Dear colleague,

An interlayer force in the direct random-phase approximation (RPA) is simplest to compute on the assumption that the Kohn–Sham orbitals and their energies stay fixed while the layers move. I show here where this assumption enters and derive the term it omits. In a two-mode model of a boron nitride bilayer, for the parameters and the three exchange fractions used below, that term is larger in magnitude than the whole frozen-orbital correlation force.

**The derivative formula**

Take a closed-shell reference at zero temperature, with real occupied orbitals $i,j$, virtual orbitals $a,b$ and orbital energies $\epsilon$. Let $(ia|jb)$ be the Coulomb integral between two orbital products. The singlet matrices of direct RPA, which has no exchange in its kernel, are

$$B_{ia,jb}=2(ia|jb),\qquad A_{ia,jb}=(\epsilon_a-\epsilon_i)\delta_{ij}\delta_{ab}+B_{ia,jb}.$$

Let $P=A+B$ and $M=A-B$ be positive definite. The excitation energies $\Omega_n$, taken as non-degenerate, and the vectors $p_n=X_n+Y_n$ and $q_n=X_n-Y_n$ obey

$$Pp_n=\Omega_nq_n,\qquad Mq_n=\Omega_np_n,\qquad p_n^Tq_n=1.$$

The correlation energy is $E_c=\tfrac12\left(\sum_n\Omega_n-\mathrm{Tr}\,A\right)$.

Now differentiate $\Omega_n=\tfrac12(p_n^TPp_n+q_n^TMq_n)$ with respect to a parameter $x$, marking the derivative by a superscript. The terms with differentiated vectors add up to $\Omega_n(p_n^Tq_n)^x=0$, so no eigenvector response is needed. Summing over modes, with $A=(P+M)/2$ and with $X_n,Y_n$ as the columns of $X,Y$, gives

$$E_c^x=\tfrac14\mathrm{Tr}\left\{\left[(X+Y)(X+Y)^T-1\right]P^x+\left[(X-Y)(X-Y)^T-1\right]M^x\right\}.\tag{1}$$

**Where the assumption enters**

Equation (1) calls for the total derivatives of $P$ and $M$. Let $x$ be the layer separation, and let $\theta$ collect the parameters of the Kohn–Sham potential, which fix the orbitals and their energies. These parameters solve self-consistency conditions $R(\theta,x)=0$.

The total energy is $E=E_0+E_c$, where the exchange-only energy $E_0$ is the expectation value of the Hamiltonian in the Kohn–Sham determinant. I define $f=dE/dx$, so that positive $f$ means attraction. By the chain rule,

$$f=\partial_xE+(\partial_\theta E)^T\frac{d\theta}{dx}.$$

Freezing the orbitals discards the second term. The cancellation that removed the eigenvector response does not carry over to it, because $\theta$ solves $R=0$ rather than $\partial_\theta E=0$.

Suppose the Jacobian $J=\partial_\theta R$ is invertible. Differentiating $R=0$ gives $d\theta/dx=-J^{-1}\partial_xR$, so the omitted term is

$$f_Z=Z^T\partial_xR,\qquad J^TZ=-\partial_\theta E_0-\partial_\theta E_c.\tag{2}$$

A single vector $Z$ thus carries the non-stationarity of both energies, and $\partial_\theta E_c$ follows from (1) with $\theta$ in place of $x$. The chain rule is linear in $d\theta/dx$, so this first correction completes the RPA force.

**A two-mode bilayer**

Represent each layer by one rigid B–N bond of length $\ell$ holding two electrons, with one orbital and a core charge $+e$ on each site. The bonds are stacked antiparallel, each N facing a B at distance $x$. Site orbitals do not overlap, electrons do not hop between layers, and the layers interact through point charges.

With site occupations $n$, define $D_k=(n_{\rm N}-n_{\rm B})/2$ for bond $k=1,2$. The N and B sites then carry charges $-eD_k$ and $+eD_k$, and up to a constant

$$H=\sum_k\left(-tT_k-2vD_k+uD_k^2\right)-gD_1D_2,\qquad g=\frac{e^2}{2\pi\varepsilon_0}\left(\frac1x-\frac1{\sqrt{x^2+\ell^2}}\right).$$

Here $T_k$ moves an electron of either spin in either direction along bond $k$, and $t>0$ is the hopping energy. The N site lies $2v$ below the B site, and $u$ is the on-site minus the intersite repulsion within a bond. I take $t$, $v$ and $u$ independent of $x$ and write $\gamma=-dg/dx>0$.

Both bonds have the same Kohn–Sham Hamiltonian $-t\sigma_1-w\sigma_3$, with Pauli matrices in the (N, B) basis. Filling its lower orbital gives the polarity $m=\langle D_k\rangle=w/\sqrt{t^2+w^2}$, which I use as $\theta$. With $s=\sqrt{1-m^2}$ we have $w=tm/s$, the gap $\Delta=2t/s$, $\langle T_k\rangle=2s$ and $\langle D_k^2\rangle=(1+m^2)/2$. Hence

$$E_0=-4ts-4vm+u(1+m^2)-gm^2.$$

Up to a constant, each bond's repulsion consists of a Hartree part $um^2$ and an exchange part $-um^2/2$. My model functional keeps a fraction $\lambda$ of the exchange. Equating $-2w$ to the derivative of its potential energy with respect to one bond's polarity gives

$$R=\frac{tm}{s}-v+\tfrac12\left[(2-\lambda)u-g\right]m=0.\tag{3}$$

For $0\le\lambda\le1$ and $g<u$, $R$ increases monotonically with $m$, so the root is unique and $J>0$.

Each bond has one excitation, with transition density $\pm s/2$ on its sites. The matrix $B$ therefore has diagonal elements $us^2$ and off-diagonal elements $-gs^2/2$, while $M$ is $\Delta$ times the unit matrix. The in-phase ($+$) and out-of-phase ($-$) modes have

$$P_\pm=\Delta+s^2(2u\mp g),\qquad r_\pm\equiv\frac{\Omega_\pm}{\Delta}=\sqrt{\frac{P_\pm}{\Delta}}.$$

The normalisation gives $p_\pm^2=1/r_\pm$ and $q_\pm^2=r_\pm$, which turns (1) into

$$E_c^x=\tfrac14\sum_\pm\left[\left(\frac1{r_\pm}-1\right)P_\pm^x+(r_\pm-1)\Delta^x\right].\tag{4}$$

**The frozen force and its correction**

At fixed $m$ we have $\Delta^x=0$ and $P_\pm^x=\pm s^2\gamma$. The frozen force is then the sum of an electrostatic part from $E_0$ and a correlation part from (4):

$$f_0=\gamma m^2,\qquad f_c=\frac{\gamma s^2}{4}\left(\frac1{r_+}-\frac1{r_-}\right).$$

The first source term in (2) is

$$\partial_mE_0=4R-2(1-\lambda)um,$$

in which $R=0$ by (3). Thus $E_0$ is stationary at $\lambda=1$, the exact-exchange Kohn–Sham reference.

For the second source term, insert $\partial_m\Delta=m\Delta/s^2$ and $\partial_mP_\pm=m\Delta/s^2-2m(2u\mp g)$ into (4). Eliminating $2u\mp g=\Delta(r_\pm^2-1)/s^2$ leaves

$$\partial_mE_c=mC,\qquad C=\frac{\Delta}{4s^2}\sum_\pm\frac{(r_\pm-1)^2(2r_\pm+3)}{r_\pm}>0.$$

Finally, $\partial_xR=\gamma m/2$ and $2J=\Delta/s^2+(2-\lambda)u-g$, so (2) yields

$$\boxed{f_Z=f_0\,\frac{2(1-\lambda)u-C}{\Delta/s^2+(2-\lambda)u-g}}\tag{5}$$

The two terms in the numerator compete. Since $dm/dx=-\gamma m/(2J)$, bringing the layers together strengthens their polarity. This lowers $E_0$ when $\lambda<1$ and adds attraction, but it raises $E_c$ and removes attraction. The second effect survives at $\lambda=1$. For equal sites, $v=0$, equation (3) gives $m=0$, so $f_Z$ vanishes and the assumption holds.

The correction also has a longer range than $f_c$. At large separation $g\simeq e^2\ell^2/(4\pi\varepsilon_0x^3)$ and $f_c\simeq\gamma gs^4/(4\Delta r^3)$, where $r$ is the common value of $r_\pm$ at $g=0$. For this pair of bonds $f_c$ therefore falls as $x^{-7}$. The correction falls as $x^{-4}$, provided that neither $m$ nor the numerator of (5) vanishes at $g=0$.

**How large it is**

I assume $\ell=1.5$ Å, $x=3.3$ Å, $t=2.5$ eV, $v=2.5$ eV and $u=4$ eV, together with the three exchange fractions $\lambda=0$, $\lambda=0.5$ and $\lambda=1$. The results belong to this model and are not data for real boron nitride. The geometry gives $g=0.782$ eV, which satisfies $g<u$, and $\gamma=0.649$ eV/Å. The table lists forces in pN per pair of bonds, with $f=f_0+f_c+f_Z$.

| $\lambda$ | $m$ | $f_0$ | $f_c$ | $f_Z$ from $E_0$ | $f_Z$ from $E_c$ | $f_Z$ | $f$ |
|---|---|---|---|---|---|---|---|
| 0 | 0.395 | 162.3 | 8.0 | 95.0 | -37.9 | 57.0 | 227.2 |
| 1/2 | 0.461 | 220.9 | 7.3 | 71.4 | -54.0 | 17.5 | 245.6 |
| 1 | 0.545 | 308.6 | 6.2 | 0 | -72.4 | -72.4 | 242.5 |

The correction raises the frozen force $f_0+f_c$ by 34% at $\lambda=0$ and lowers it by 23% at $\lambda=1$. At $\lambda=1/2$ its two parts partly cancel and leave an increase of 7.6%, which is still 2.4 times $f_c$. In all three rows $|f_Z|$ exceeds twice $f_c$.

Across the three references the frozen force spreads over 145 pN, while the complete force spreads over 18.3 pN, less than a fifth as much. For these parameters, most of the dependence on the reference that you would see in a frozen-orbital force comes from leaving out (5).

Does the complete force also depend only weakly on the reference between these three exchange fractions? The plot follows the forces from $\lambda=0$ to $\lambda=1$ at $x=3.3$ Å, with $\ell$, $t$, $v$ and $u$ as above: the frozen force climbs from 170 to 315 pN, always just above its electrostatic part $f_0$, while the complete force varies far less. The gap between the complete and frozen curves is $f_Z$, which changes sign where they cross, at $2(1-\lambda)u=C$.

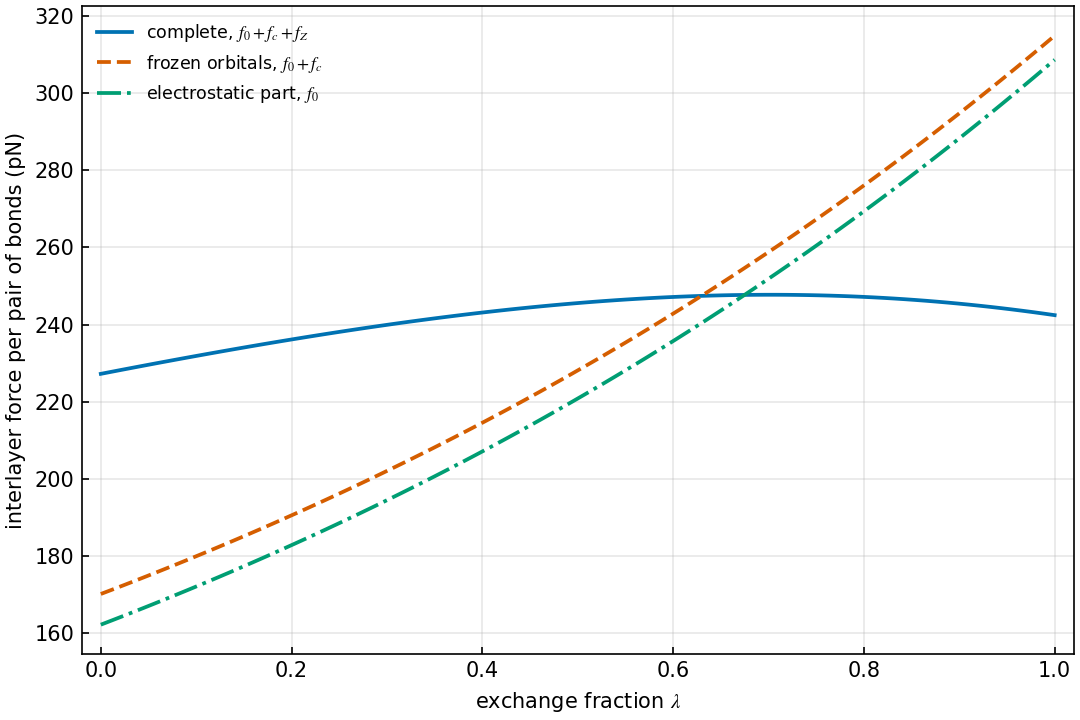

